# Prediction: exciton level order for a heavier reduced mass

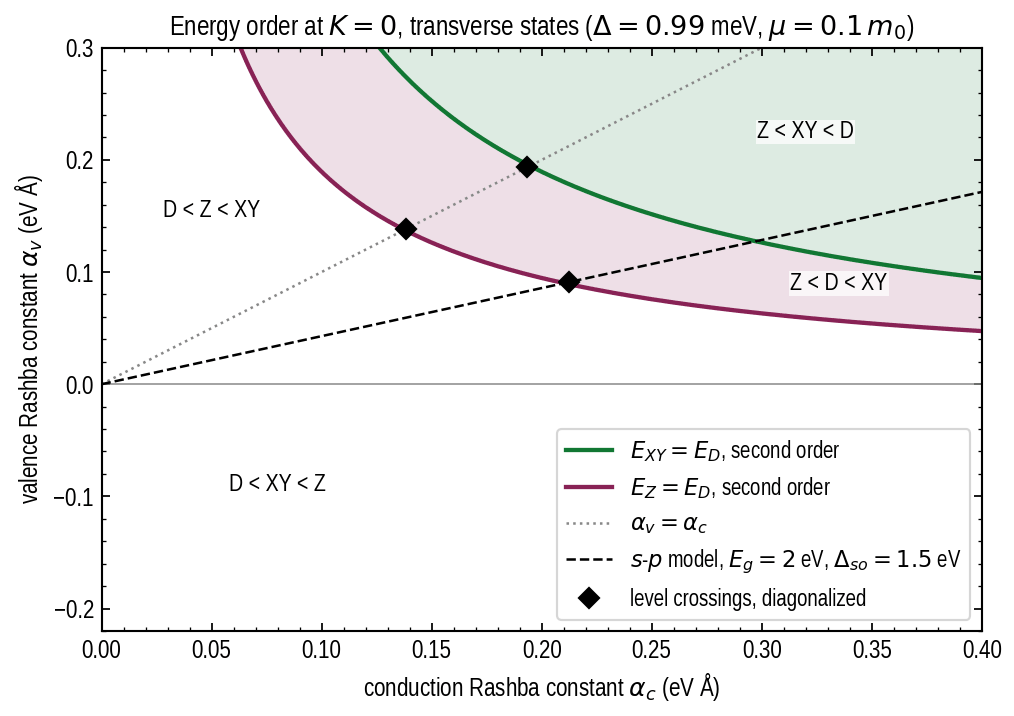

The map orders the $K=0$ excitons of a model lead halide perovskite: the dark $J=0$ state $D$ and the bright states $Z$ and $XY$. Exchange puts $D$ lowest by $\Delta$; Rashba coupling can reverse this. Now make both carriers heavier by $\sqrt2$, so that $\mu$ rises from $0.10$ to $0.14\,m_0$, with the dielectric constant, exchange kernel and Rashba constants unchanged. Where do the boundaries go?

Start at $\alpha_c=0.2$ eV Å and compare the heights of the two solid curves. Their ratio is the same at every $\alpha_c$ where both are drawn, because to second order Rashba coupling lowers $Z$ relative to $D$ by $4\mu\alpha_c\alpha_v/\hbar^2$, and $XY$ by half as much. The red boundary is therefore

$$\alpha_c\alpha_v=\frac{\hbar^2\Delta}{4\mu}.$$

At fixed $\Delta$, a heavier mass would pull this curve down. But the exciton also shrinks, with radius $a\propto1/\mu$, and contact exchange grows as $\Delta\propto a^{-3}\propto\mu^3$. The threshold product thus scales as $\mu^2$, and it doubles.

**Prediction:** the new red curve lies on the present green one, and the new green curve lies twice as high again. Heavier carriers make the inversion harder.

Follow the dashed line, the $s$-$p$ estimate of $\alpha_v/\alpha_c$. Its crossing with today's green curve marks the new threshold for $Z$; read $\alpha_c$ there and check that it is $\sqrt2$ times the value at the diamond on that line. The new green curve ends near $\alpha_v=0.19$ eV Å at the right edge, above the dashed line, so $Z<XY<D$ is no longer reached along that line within the frame.

The line $\alpha_v=0$ stays put: there $Z$ and $XY$ are level whatever $\Delta$ is.

For a new case, keep $\mu=0.1\,m_0$ and raise the dielectric constant $\epsilon$ from 6 to 7.6. Since $a\propto\epsilon/\mu$, the threshold product scales as $\mu^2/\epsilon^3$. Which present curve will the new green one cover?

These orders hold for transverse states at $K=0$; an exciton with finite momentum can lie lower still.